# Static condensation of oxygen clusters: what if the dimers diffuse?

**Question.** My solver for oxygen precipitation in a silicon wafer carries mobile oxygen monomers and a chain of 1000 cluster sizes in every mesh cell. Clusters grow and shrink by one monomer at a time and do not move. In each Newton step I eliminate them cell by cell and solve only for the monomers, with the matrix

$$S=J_{mm}-J_{mc}J_{cc}^{-1}J_{cm}.$$

Now I want to let the oxygen dimer diffuse. Where exactly did I use immobility? Does the sparse monomer matrix fill up, and how large is the error if I keep the old one?

---

**Answer.** Immobility is what makes $J_{cc}$ block diagonal over the mesh cells. When it is dropped, the first correction to $S$ is an extra monomer diffusivity on the *same* nearest-neighbour stencil. Fill-in starts at second order. For the model wafer below, the extra term is between 32.9 and 33.1 percent of the monomer diffusion term, while the entries of the full correction fall with each further neighbour by a factor of about 9.1 × 10⁻⁶. The old matrix can stay as an iteration matrix, provided the residual contains the dimer transport.

## The model and its elimination

Let $C$ be the monomer concentration and $c_n$ that of clusters with $n$ atoms, $n=2,\dots,N$. With 1000 cluster sizes, $N=$ 1001. The net growth rates per volume are

$$\Phi_1=k_1C^2-g_2c_2,\qquad \Phi_n=k_nCc_n-g_{n+1}c_{n+1}\quad(2\le n<N),$$

and the chain is closed at the top: $\Phi_N=0$, so $k_N=0$. All other rate coefficients are positive. They are held fixed when the mobility is switched on, and clusters still react with monomers only.

Take a uniform one-dimensional mesh of spacing $h$ without boundaries, with $(Lx)_i=(2x_i-x_{i-1}-x_{i+1})/h^2$. For a backward Euler step $\tau$ the residuals are

$$F_m=\frac{C-C^{\rm old}}{\tau}+D\,LC+2\Phi_1+\sum_{n=2}^{N-1}\Phi_n,$$

$$F_n=\frac{c_n-c_n^{\rm old}}{\tau}+d_n\,Lc_n-\Phi_{n-1}+\Phi_n .$$

Immobile clusters have $d_n=0$. The cluster block of one cell is then $B=I/\tau+R$, where $R$ is tridiagonal:

$$R_{nn}=g_n+k_nC,\qquad R_{n+1,n}=-k_nC,\qquad R_{n-1,n}=-g_n .$$

The columns of $R$ sum to zero, except the dimer column, which sums to $g_2$. Hence $B$ is strictly diagonally dominant by columns, with non-positive off-diagonal entries. It is a nonsingular M-matrix, so $G=B^{-1}$ has no negative entry, and tridiagonal elimination needs no row exchange. One forward and one backward sweep visit each size a fixed number of times, so the cost per cell is linear in the number of sizes.

The Newton equations $J_{mm}x_m+J_{mc}x_c=-F_m$ and $J_{cm}x_m+J_{cc}x_c=-F_c$ give

$$S\,x_m=-F_m+J_{mc}J_{cc}^{-1}F_c,\qquad x_c=-J_{cc}^{-1}(F_c+J_{cm}x_m).$$

**This is where immobility enters.** With $d_n=0$, $J_{cc}$ has one block $B_i$ per cell $i$ and nothing between cells. Its inverse has the same form. The product $J_{mc}J_{cc}^{-1}J_{cm}$ therefore changes only the diagonal entry of each cell, which $J_{mm}$ already contains.

## The first correction

With moving clusters, the block between cells $i$ and $j$ is

$$(J_{cc})_{ij}=B_i\delta_{ij}+L_{ij}\Delta,\qquad \Delta=\mathrm{diag}(d_2,\dots,d_N).$$

Expand the inverse in $\Delta$: $J_{cc}^{-1}=G-G(L\Delta)G+\dots$ The first change of the condensed matrix is

$$\delta S_{ij}=L_{ij}\;p_i^{T}\Delta\,q_j,\qquad p_i^T=(J_{mc})_iG_i,\quad q_j=G_j(J_{cm})_j .$$

It is proportional to $L_{ij}$, so it couples nearest neighbours only. The second-order term contains $L_{ik}L_{kj}$ and reaches second neighbours.

To evaluate $p$ and $q$, linearise about a spatially uniform state with all $\Phi_n=0$. Cell indices can then be dropped.

**The row $p$.** Reactions conserve oxygen. With $w_n=n$, the reaction parts of the residuals satisfy $F_m+\sum_n nF_n=0$ identically. Differentiating with respect to the $c_n$ gives $J_{mc}=-w^TR$. Since $RG=I-G/\tau$,

$$p^T=-(w-v)^T,\qquad v^T=\frac{1}{\tau}\,w^TG=w^T(I+\tau R)^{-1}.$$

**The column $q$.** Zero flux means $c_{n+1}=(k_nC/g_{n+1})\,c_n$, with $c_1=C$. Hence $c_n\propto C^n$, and this family of states has the slope $e_n=dc_n/dC=nc_n/C$. The cluster reactions vanish along the whole family, so $J_{cm}+Re=0$ and

$$q=-GRe=-(e-Ge/\tau).$$

Zero flux also gives $k_nCc_n=g_{n+1}c_{n+1}$. This makes $R\,\mathrm{diag}(c_n)$ symmetric, and therefore $G_{nm}c_m=G_{mn}c_n$. It follows that

$$(Ge)_n=\sum_m G_{nm}\frac{mc_m}{C}=\frac{c_n}{C}\sum_m mG_{mn}=\tau\,\frac{c_n}{C}\,v_n,\qquad q_n=-\frac{c_n}{C}(n-v_n).$$

The two minus signs cancel in the product:

$$\boxed{\;\delta S=\delta D\,L,\qquad \delta D=\sum_{n=2}^{N}d_n\,\frac{c_n}{C}\,(n-v_n)^2\;}$$

The correction is never negative, and it adds to $D$ in the monomer matrix.

For $\tau\to\infty$, $v\to0$ and $\delta D\to\sum_n n^2d_nc_n/C=\sum_n n\,d_n\,dc_n/dC$. This is the oxygen flux carried by clusters in local equilibrium, per unit monomer gradient. For $\tau\to0$, $v_n\to n$ and $\delta D\to0$: within a very short step the clusters do not respond to the monomers.

## Only the dimer moves

Set $d_n=0$ for $n\ge3$. A spatial mode with eigenvalue $\lambda$ of $L$, $0\le\lambda\le4/h^2$, then changes one entry of $B$, by $d_2\lambda$. The Sherman–Morrison formula sums all orders:

$$S(\lambda)-S_0(\lambda)=\frac{\delta D\,\lambda}{1+\ell^2\lambda},\qquad \ell^2=d_2G_{22},$$

where $S_0$ is the matrix for immobile clusters. The first correction is the numerator. It exceeds the full one by the factor $1+\ell^2\lambda\le1+4\kappa$, with $\kappa=\ell^2/h^2$. The expansion converges for every mode if $4\kappa<1$, that is, $h>2\ell$.

Back on the mesh, the entry of $S-S_0$ between cells a distance $m\ge1$ apart is

$$-\frac{\delta D}{\ell^2}\,\frac{r^m}{\sqrt{1+4\kappa}},\qquad r=\frac{2\kappa}{1+2\kappa+\sqrt{1+4\kappa}} .$$

So the exact condensed matrix is full, but the entries of the correction $S-S_0$ fall by the factor $r<\kappa$ per cell beyond the nearest neighbour.

## Bounds that hold for the long chain

Both $v_2$ and $G_{22}$ depend on the whole chain, yet both can be bounded without solving the chain. Write $a=\tau k_2C$ and $b=\tau g_2$. The definition of $v$, read column by column with $v_1=0$, is

$$v_n+\tau g_n(v_n-v_{n-1})-\tau k_nC(v_{n+1}-v_n)=n .$$

Let $M=\max_n\tau k_nC$. Inserting the trial values $n+M$ for $n\ge2$ makes the left side at least $n$ in every column. Because $(I+\tau R)^{-1}$ has no negative entry, $0\le v_n\le n+M$. The equation for $n=2$ then gives

$$\frac{2}{1+a+b}\;\le\;v_2\;\le\;\frac{2+a(3+M)}{1+a+b}.$$

For $G_{22}$, let $y_n=G_{2n}/\tau$. These values obey the same equations with right side 1 for $n=2$ and 0 otherwise. A positive maximum at some $n\ge3$ would make that left side positive, so $0\le y_3\le y_2$ and

$$\frac{1}{1+a+b}\;\le\;\frac{G_{22}}{\tau}\;\le\;\frac{1}{1+b}.$$

The emission rates of the larger clusters do not appear. The chain length enters only through $M$.

## How large it is in the wafer

The following is a model wafer, and its results belong to the model. The step is 10 s and the mesh spacing 1000 nm. The assumed parameters are:

| Assumed quantity | Value |
|---|---|
| monomer capture frequency $k_1C$ | 0.001 s⁻¹ |
| dimer dissociation rate $g_2$ | 1 s⁻¹ |
| monomer diffusivity $D$ | 10⁻¹⁵ cm²/s |
| dimer diffusivity $d_2$ | 10⁻¹³ cm²/s |

The capture coefficients are assumed to scale as $k_n=k_1n^{1/3}$ up to the last growing size, $n=$ 1000. Zero flux fixes $c_2/C=k_1C/g_2=$ 0.00100. The bounds give:

| Quantity | Lower bound | Upper bound |
|---|---|---|
| $v_2$ | 0.1816 | 0.1852 |
| $G_{22}/\tau$ | 0.09081 | 0.09091 |
| $\delta D/D$ | 0.3294 | 0.3307 |

One dimer per 1000 monomers thus changes the diffusion part of the condensed matrix by about 33 percent. The small population is offset by the diffusivity ratio $d_2/D=$ 100 and by the factor $(2-v_2)^2$.

The step length matters. At $\tau=$ 0.1 s the same formulas put $\delta D/D$ between 0.00330 and 0.00331. In the limit of long steps it is $4d_2c_2/(DC)=$ 0.400. That last value is also the physical one for slow transport in local equilibrium: a residual without dimer diffusion omits an oxygen flux of 0.400 times the monomer flux.

How long must a time step be before dimer diffusion matters in the monomer matrix? The plot shows both bounds on $\delta D/D$ against $\tau$, with the chain length, rate coefficients and diffusivities of the model wafer held fixed. The two bounds nearly coincide: the correction is negligible for the shortest steps, makes most of its rise between 0.1 s and 10 s, and then levels off towards the long-step limit of 0.400.

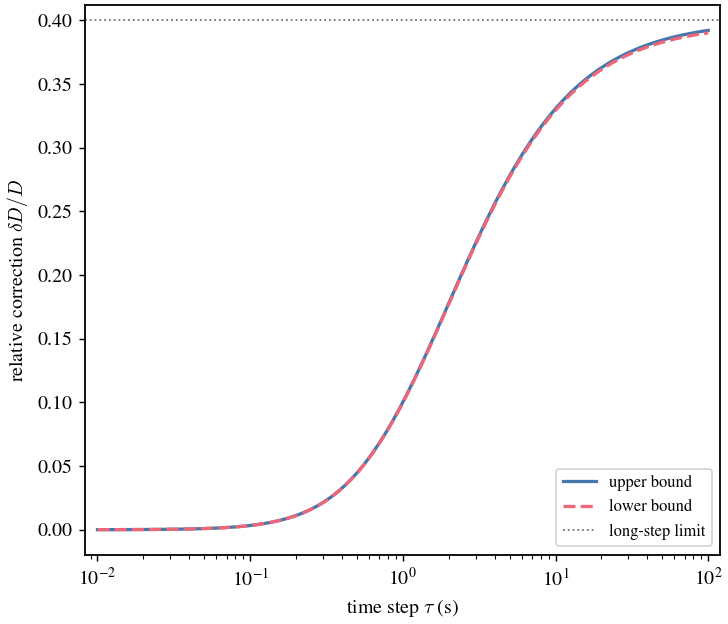

The fill-in is a different matter. The upper bound on $G_{22}$ gives $\ell\le$ 3.02 nm, hence $\kappa\le$ 9.09 × 10⁻⁶ and $r\le$ 9.09 × 10⁻⁶. The expansion converges for every mesh spacing above 6.03 nm.

## Can the old matrix stay?

There are two different omissions.

**Dimer transport missing from the residual.** Newton's method then converges to the solution of another model, the one with immobile dimers. No choice of matrix repairs that.

**Dimer transport missing from the matrix only.** Let $J_0$ be the full Jacobian without dimer transport. Near the solution, one iteration multiplies the error by $-J_0^{-1}K$, where $K$ has the single entry $d_2\lambda$, in the dimer row and column. After the first iteration each mode is therefore multiplied by $-\theta$, with

$$\theta=d_2\lambda\,(J_0^{-1})_{22}=d_2\lambda\left[G_{22}+\frac{(c_2/C)(2-v_2)^2}{S_0(\lambda)}\right].$$

The bracket is the block-inverse formula $G+GJ_{cm}S_0^{-1}J_{mc}G$, with $p_2$ and $q_2$ inserted.

To bound $\theta$, use oxygen conservation once more. Differentiated with respect to $C$, it gives $-w^TJ_{cm}$ for the reaction part of $J_{mm}$, so

$$S_0(\lambda)=D\lambda+\frac1\tau\left[1+\sum_{n=2}^{N}n(n-v_n)\frac{c_n}{C}\right].$$

The sum is a quadratic form of $I-(I+\tau H)^{-1}$, where $H=W^{-1/2}RW^{1/2}$ and $W=\mathrm{diag}(c_n)$. $H$ is symmetric, and the column sums of $R$ exclude negative eigenvalues. Hence the sum is not negative, $S_0\ge1/\tau$, and

$$\theta\le\frac{4d_2\tau}{h^2}\left[\frac{G_{22}}{\tau}+\frac{c_2}{C}(2-v_2)^2\right].$$

For the model wafer at $\tau=$ 10 s this bound is 3.77 × 10⁻⁵. Each further iteration reduces the linearised error at least by that factor, with the unchanged cell-by-cell elimination.

If $\theta$ approaches 1, on a finer mesh or with a faster dimer, move the dimer into the mobile set. The remaining 999 sizes are immobile, their block is still tridiagonal, and their elimination is again exact. The condensed matrix then has a 2 × 2 block for monomer and dimer wherever it had one number, on the same nearest-neighbour stencil.